# How a fly's-eye illuminator responds to changes of the beam

An ArF laser beam falls on a row of $N$ = 10 lenslets. Its irradiance rises linearly across the row, and the difference between the two edges is $t$ = 20 percent of the mean. The lenslets lay their pieces of the beam on top of one another on a target. **With what sign, and by how much, does the uniformity on the target respond when one condition is changed?**

Six changes follow: more lenslets, a bowed beam, a displacement of that bowed beam, a dimmed edge, a redistribution of the interior, and a fine ripple. At each **Predict**, write down an answer before reading on.

## The model

The results rest on these premises.

- There is one transverse dimension. Light follows paraxial geometrical optics through thin, lossless, aberration-free lenses, so the wavelength does not enter.
- The $N$ equal lenslets have pitch $p$ and meet without gaps. The beam fills the row, and light outside the row is discarded.
- The contributions of different lenslets are mutually incoherent, so their irradiances add.
- The position across the row is $s$, from 0 to 1. The "edges" of the beam are its points $s=0$ and $s=1$.
- The profile $f(s)$ is the irradiance divided by its mean over the row, so $\int_0^1 f\,ds=1$. It has three continuous derivatives.

Each lenslet has focal length $\ell$ and is followed, at distance $\ell$, by an identical partner. Behind the partners stands a condenser of focal length $L$, with the target in its rear focal plane.

Let a ray enter at height $u$ above the axis of its lenslet, with slope $\theta$. The lenslet changes the slope to $\theta-u/\ell$, so the ray reaches the second row at height $\ell\theta$. We require $|\ell\theta|<p/2$, so that it meets its own partner. The partner subtracts $\theta$ from the slope and leaves $-u/\ell$. The condenser sends a ray of this slope to the target position $X=-Lu/\ell$.

> **Predict.** Does the place where a ray lands depend on which lenslet it passed?

It does not, since $X$ contains neither the number of the lenslet nor $\theta$. Every lenslet is imaged, inverted, onto the same field of width $Lp/\ell$. We label that field by

$$x=\frac12+\frac up=\frac12-\frac{\ell X}{Lp},\qquad 0\le x\le1 .$$

**All signs below refer to $x$, which runs opposite to the laboratory coordinate $X$.** The point $x$ receives light from $s=(k+x)/N$ through lenslet $k=0,\dots,N-1$. All lenslets have the same magnification, so the target irradiance, normalised to unit mean, is

$$U(x)=\frac1N\sum_{k=0}^{N-1}f\!\left(\frac{k+x}{N}\right).\tag{1}$$

Two measures describe its error, the signed end-to-end difference $S$ and the range $\Delta$:

$$S=U(1)-U(0),\qquad \Delta=\max U-\min U\ \ge\ |S| .$$

Both are quoted in percent of the mean, and their changes in percentage points.

## From the sum to the endpoint law

> **Predict.** Write out $U(1)-U(0)$ with equation (1). Which values of $f$ survive?

The upper boundary of one lenslet is the lower boundary of the next. Each interior boundary therefore appears once with each sign and cancels. With the edge differences

$$D_0=f(1)-f(0),\qquad D_1=f'(1)-f'(0),$$

what remains is

$$S=\frac{D_0}{N}.\tag{2}$$

For the shape between the ends we use the Bernoulli polynomials

$$B_1(x)=x-\tfrac12,\quad B_2(x)=x^2-x+\tfrac16,\quad B_3(x)=x\left(x-\tfrac12\right)(x-1).$$

Each has zero mean on $[0,1]$, and $B_2'=2B_1$, $B_3'=3B_2$. Let $P_j$ be the function of period 1 that equals $B_j$ on $[0,1)$. The functions $P_2$ and $P_3$ are continuous, while $P_1$ jumps at the integers.

Take one lenslet and put $g(y)=f\big((k+y)/N\big)$. The kernel $P_1(x-y)$ equals $x-y-\tfrac12$ for $y<x$ and $x-y+\tfrac12$ for $y>x$. Integrating $P_1(x-y)\,g'(y)$ by parts on these two intervals and solving for $g(x)$ gives

$$g(x)=\int_0^1 g\,dy+B_1(x)\,[g(1)-g(0)]-\int_0^1P_1(x-y)\,g'(y)\,dy .$$

Two more integrations by parts, with $P_j(x-y)=-\frac{1}{j+1}\,\partial_yP_{j+1}(x-y)$, turn the last term, including its minus sign, into

$$\tfrac12B_2(x)\,[g'(1)-g'(0)]+\tfrac16\int_0^1\big[B_3(x)-P_3(x-y)\big]\,g'''(y)\,dy .$$

> **Predict.** Now average over the $N$ lenslets. Which power of $N$ goes with $B_1$, and which with $B_2$?

The differences $g(1)-g(0)$ and $g'(1)-g'(0)$ cancel between neighbours as before. The average supplies one factor $1/N$, and each derivative of $g$ supplies another. The integrals of $g$ combine to the mean of $f$. The result is the **endpoint law**

$$U(x)=1+\frac{D_0}{N}\left(x-\frac12\right)+\frac{D_1}{2N^2}\left(x^2-x+\frac16\right)+R(x),\tag{3}$$

with the remainder

$$R(x)=\frac1{6N^3}\int_0^1\big[B_3(x)-P_3(x-Ns)\big]\,f'''(s)\,ds .$$

The extremes of $B_3$ lie at the zeros of $B_2$ and have magnitude $\sqrt3/36$. The bracket is at most twice that in magnitude, so

$$|R(x)|\le\frac{\sqrt3}{108\,N^3}\int_0^1|f'''(s)|\,ds .\tag{4}$$

Unequal edge values thus tilt the target irradiance, and unequal edge slopes bow it. The interior of the beam enters through $R$, which for a fixed profile falls at least as fast as $N^{-3}$.

### The range of the two-term law

Write $A=D_0/N$ and $C=D_1/(2N^2)$, so that $A=S$. With $z=x-\tfrac12$, the law without $R$ is the parabola $1+Az+C(z^2-\tfrac1{12})$.

> **Predict.** Does any nonzero bow $C$ increase the range?

The vertex lies at $z=-A/(2C)$, which is inside the field when $|C|>|A|$. Otherwise the curve is monotonic, and its range is the difference between its ends, to which the bow contributes nothing. With the vertex inside, the farther end is at a distance $\tfrac12+|A|/(2|C|)$, and the range is $|C|$ times the square of this distance. The two-term range is therefore

$$\Delta_2=\begin{cases}|A|, & |C|\le|A|,\\[4pt] \dfrac{(|A|+|C|)^2}{4|C|}, & |C|>|A|.\end{cases}\tag{5}$$

If $f$ is a polynomial of degree two or less, then $R=0$ and $\Delta=\Delta_2$. For other profiles, $\Delta$ differs from $\Delta_2$ by at most twice the bound (4).

## The reference beam

The tilted beam is $f(s)=1+tB_1(s)$. It has $D_0=t$, $D_1=0$ and $R=0$, so

$$U(x)=1+\frac tN\left(x-\frac12\right).$$

The target irradiance rises from 0.990 to 1.010, and $S=\Delta$ = 2 percent.

We also define the centroid of the beam, measured from the middle of the row in units of the row's width: $\mu=\int_0^1(s-\tfrac12)f\,ds$. Here $\mu=t/12$ = 0.0167, on the side of the brighter edge.

## Change 1: twice as many lenslets

Divide the same row into 20 lenslets. Halve $\ell$ together with $p$, which keeps the field width and the condition on $\theta$ as they were.

> **Predict.** Does the range fall by a factor of $\sqrt2$, 2 or 4? Does its direction of tilt change?

**Reasoning.** Every piece of a linear beam has the same slope, so the pieces cannot cancel one another's tilt. The improvement comes from the narrowness of each piece, which spans the fraction $1/N$ of the total rise. Half the width gives half the rise, in the same direction.

**Calculation.** $D_0$ is still $t$ and $D_1$ is still zero. Equations (2) and (5) give $S=\Delta$ = 1 percent, a change of −1 points. Since $U$ depends on the ratio $t/N$, halving the tilt on the original row has the same effect.

## Change 2: a bowed beam

Return to 10 lenslets and add a dome of zero mean:

$$f(s)=1+tB_1(s)-\kappa B_2(s).$$

Take an assumed $\kappa$ = 1.2. The middle of the beam then stands above the average of its edges by $\kappa/4$, or 30 percent of the mean. The parabola argument behind (5), applied to $f$ itself, gives an input range of $(t+\kappa)^2/(4\kappa)$ = 40.8 percent, more than twice that of the reference beam.

> **Predict.** Does the range on the target also double?

**Reasoning.** The dome lowers both edges equally, so $D_0$ and $S$ stay the same. It makes the slope positive at $s=0$ and negative at $s=1$, so $D_1<0$ and the target is brightened in the middle. This bow is divided by $N^2$, whereas the tilt is divided by $N$. If the bow leaves $U$ monotonic, the range does not change at all.

**Calculation.** Here $D_1=-2\kappa$ and $R=0$, so

$$U(x)=1+\frac tNB_1(x)-\frac{\kappa}{N^2}B_2(x).$$

The middle of the field gains $\kappa/(12N^2)$ = 0.100 points, and each end loses $\kappa/(6N^2)$ = 0.200 points. The condition $|C|\le|A|$ reads $\kappa\le tN$, and $tN$ = 2 exceeds the assumed $\kappa$. The range therefore stays at $\Delta$ = 2 percent. It starts to grow when $\kappa$ passes $tN$.

## Change 3: the bowed beam is displaced

Keep the dome and shift the beam by $\delta$, in units of the row's width, with positive $\delta$ towards $s=1$. Let the same polynomial describe the light that now moves onto the row. Take an assumed magnitude $|\delta|$ = 0.05.

> **Predict.** The dome left $S$ unchanged while the beam stood still. Does it now? Which direction of shift improves the uniformity?

**Reasoning.** To first order, a shift changes each edge value by $-\delta$ times the slope at that edge. Hence $D_0$ changes by $-\delta D_1=2\kappa\delta$, if we leave the renormalisation of the mean aside. Through the displacement the difference of slopes also produces a difference of values, and so enters the $N^{-1}$ term as well; the bow remains. We expect $S$ to rise by about $2\kappa|\delta|/N$ = 1.20 points for a shift towards the brighter edge, and to fall by about as much for the opposite shift.

**Calculation.** Since $B_2(s-\delta)=B_2(s)-2\delta B_1(s)+\delta^2$, the irradiance on the row is

$$M+(t+2\kappa\delta)B_1(s)-\kappa B_2(s),\qquad M=1-t\delta-\kappa\delta^2 .$$

Its mean is $M$. Dividing by $M$ gives

$$A=\frac{t+2\kappa\delta}{MN},\qquad C=-\frac{\kappa}{MN^2},\qquad R=0 .$$

For the positive shift, $S$ = 3.24 percent, a change of 1.24 points. The curve remains monotonic, so $\Delta=S$.

For the negative shift, $S$ = 0.794 percent, a change of −1.21 points. Now $|C|>|A|$, the maximum lies inside the field, and the second line of (5) gives $\Delta$ = 0.828 percent.

> **Predict.** Which shift removes the tilt altogether, and how does the remaining error depend on $N$?

The tilt vanishes when the two edge values are equal, at $\delta=-t/(2\kappa)$ = −0.0833. What remains is the bow, with $\Delta=\kappa/(4MN^2)$ = 0.298 percent. At this position, doubling the number of lenslets divides the range by four.

Inserting $A$ and $C$ of the displaced beam into (5) gives the range at any shift, and the figure shows it together with $S$ for $t$ = 20 percent, $\kappa$ = 1.2 and $N$ = 10. The difference $S$ rises almost linearly with $\delta$ and changes sign at $\delta$ = −0.0833, where the edge values are equal. The range equals $|S|$ except within $1/(2N)$ of that shift, where the bow lifts it above $|S|$, so that its V-shaped minimum lies at 0.298 percent rather than at zero.

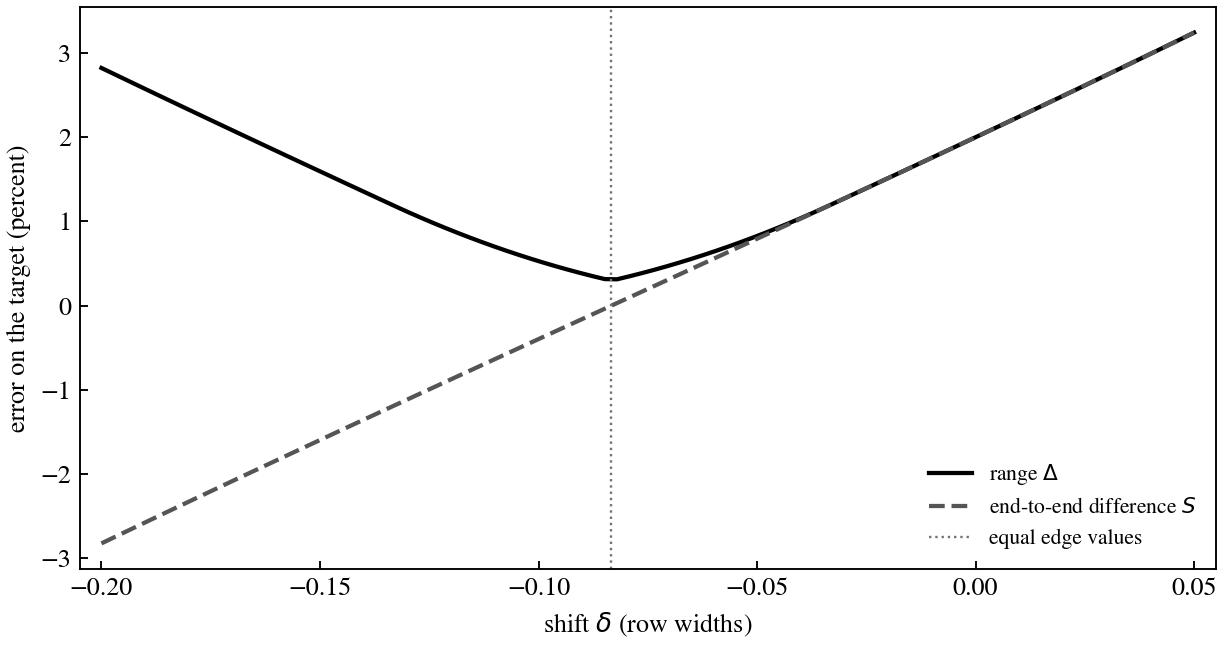

## Change 4: one edge is dimmed

Return to the linear beam and remove some light near its brighter edge:

$$f(s)=\frac{1+tB_1(s)-b\,e^{-(1-s)/w}}{M_e},\qquad M_e=1-bw\eta,\qquad \eta=1-e^{-1/w}.$$

Take an assumed depth $b$ = 0.3 and an assumed decay length $w$ = 0.1. The factor $M_e$ restores the unit mean. The dimming removes $bw\eta$ = 3.00 percent of the power. Integration gives the centroid $\mu$ = 0.00481, which is still positive.

> **Predict.** The beam's centroid still lies towards $s=1$. Is the end $x=1$ of the target still the brighter one?

**Reasoning.** The centroid does not appear in equation (2). The edge $s=1$ led the other by $t$ and has lost $b$, which is larger than $t$. The tilt on the target must reverse, to about $(t-b)/N$ = −1 percent. The dimming also lowers the slope at $s=1$, so $D_1<0$ and the target irradiance bows upward in the middle.

**Calculation.** The edge values and slopes give

$$A=\frac{t-b\eta}{M_eN},\qquad C=-\frac{b\eta}{2wM_eN^2}.$$

Thus $S=A$ = −1.03 percent and $C$ = −1.55 percent. Because $|C|>|A|$, the second line of (5) applies and gives $\Delta_2$ = 1.07 percent.

This profile is not a polynomial, so we need the remainder. Here $\int_0^1|f'''|\,ds=b\eta/(w^2M_e)$, and (4) bounds $|R|$ by 0.0496 percent. The true range must lie within 0.0992 points of $\Delta_2$.

To check this, sum (1) as a geometric series:

$$U(x)=\frac{1}{M_e}\left[1+\frac tNB_1(x)-K\,e^{x/(Nw)}\right],\qquad K=\frac{b\eta}{N\left(e^{1/(Nw)}-1\right)} .$$

This function is concave. Its maximum lies at $x=Nw\ln(tw/K)$ = 0.136, and since $S<0$ its minimum lies at $x=1$. Their difference is $\Delta$ = 1.05 percent, within the bound. The dimming has reversed the tilt and reduced the range.

## Change 5: the interior is redistributed

Start again from the linear beam, and move light from the upper half of the row to the lower half:

$$f(s)=1+tB_1(s)+a\sin2\pi s ,$$

with an assumed $a$ = 0.2. The mean is unchanged. The centroid becomes $\mu=t/12-a/(2\pi)$ = −0.0152, so it has crossed to the other side of the row.

> **Predict.** Does the tilt on the target now reverse, shrink or stay the same?

**Reasoning.** The sine has the same value at both edges, and also the same slope. It changes neither $D_0$ nor $D_1$. The two terms of the endpoint law are those of the reference beam, and any response has to come from $R$.

**Calculation.** Insert a harmonic with a whole number $m$ of periods across the row into (1). The sum over $k$ is a geometric series with ratio $\omega=e^{2\pi im/N}$. Since $\omega^N=1$, it vanishes unless $\omega=1$:

$$\frac1N\sum_{k=0}^{N-1}e^{2\pi im(k+x)/N}=\begin{cases}e^{2\pi imx/N}, & m\text{ a multiple of }N,\\[2pt] 0, & \text{otherwise.}\end{cases}\tag{6}$$

The sine is the imaginary part for $m=1$, and it cancels at every $x$. The target irradiance is that of the reference beam, with $S=\Delta$ = 2 percent.

Changes 4 and 5 together show that the sign of the centroid does not fix the sign of the tilt. In the first the tilt reversed and the centroid kept its sign; in the second the centroid reversed and the tilt stayed.

## Change 6: a ripple at the lenslet pitch

Add to the linear beam a ripple $r\cos2\pi ms$, with an assumed amplitude $r$ = 0.02 and an assumed $m$ = 10 periods across the row. Then $m=N$, and there is one period on each lenslet.

> **Predict.** This ripple also leaves $D_0$ and $D_1$ unchanged, and its amplitude is a tenth of that of the sine. Does it disappear too?

**Reasoning.** Every lenslet sees the same piece of the ripple, and the average of identical pieces is that piece. The ripple should reach the target at full amplitude, with crests at both ends and a trough in the middle. From the middle to the end $x=1$, the ripple rises by $2r$ and the tilt by $t/(2N)$. We expect a range of about 5 percent, with $S$ unchanged.

**Calculation.** The first line of (6) gives

$$U(x)=1+\frac tNB_1(x)+r\cos2\pi x .$$

Both varying terms are largest at $x=1$, so the maximum is there. Both ends lie above $U(\tfrac12)$, because $2r>t/(2N)$, so the minimum is inside the field. Setting $U'=0$ gives $\sin2\pi x=q$, with $q=t/(2\pi rN)$ = 0.159. The solution with positive curvature is $x=\tfrac12-(\arcsin q)/(2\pi)$, and therefore

$$\Delta=\frac{t}{2N}+r\left(1+\sqrt{1-q^2}+q\arcsin q\right).$$

This is 5.03 percent, an increase of 3.03 points, while $S$ remains 2 percent.

The whole ripple sits in the remainder of (3). Here $\int_0^1|f'''|\,ds=16\pi^2rm^3$, and the bound (4) becomes

$$|R|\le\frac{4\sqrt3\,\pi^2}{27}\,r\left(\frac mN\right)^3 .$$

At $m=N$ it is 5.07 percent, whatever the value of $N$, and it exceeds the whole two-term range. Equal edge differences therefore do not guarantee equal ranges.

> **Predict.** Keep this rippled beam and divide the row into 9 lenslets. Is the result better or worse?

It is better. Now $m$ is not a multiple of $N$, so the ripple cancels by (6). The tilt remains and gives $S=\Delta=t/N$ = 2.22 percent. With one lenslet fewer the tilt has grown, but the range has fallen to less than half of its previous value.

## The responses side by side

| Condition | $S$ (percent) | $\Delta$ (percent) | What acts |
|---|---|---|---|
| Reference beam | 2 | 2 | $D_0/N$ |
| Twice as many lenslets | 1 | 1 | narrower pieces |
| Dome added | 2 | 2 | $D_1$, with $U$ still monotonic |
| Dome, shifted towards $s=1$ | 3.24 | 3.24 | $D_0$ raised |
| Dome, shifted towards $s=0$ | 0.794 | 0.828 | $D_0$ lowered |
| Dome, edge values made equal | 0 | 0.298 | $D_1/N^2$ |
| Brighter edge dimmed | −1.03 | 1.05 | $D_0$ reversed |
| Interior redistributed | 2 | 2 | harmonic cancels |
| Ripple at the pitch | 2 | 5.03 | remainder $R$ |
| Same ripple, one lenslet fewer | 2.22 | 2.22 | harmonic cancels |

Under the premises of the model, the two edge values fix the sign and size of $S$, and they set the lower limit $\Delta\ge|D_0|/N$. No reshaping of the interior that keeps the mean and the edge values can bring the range of the reference setting below 2 percent. The edge values and slopes together fix $\Delta$ to within twice the bound (4), so they determine the range whenever that bound is small compared with $\Delta_2$.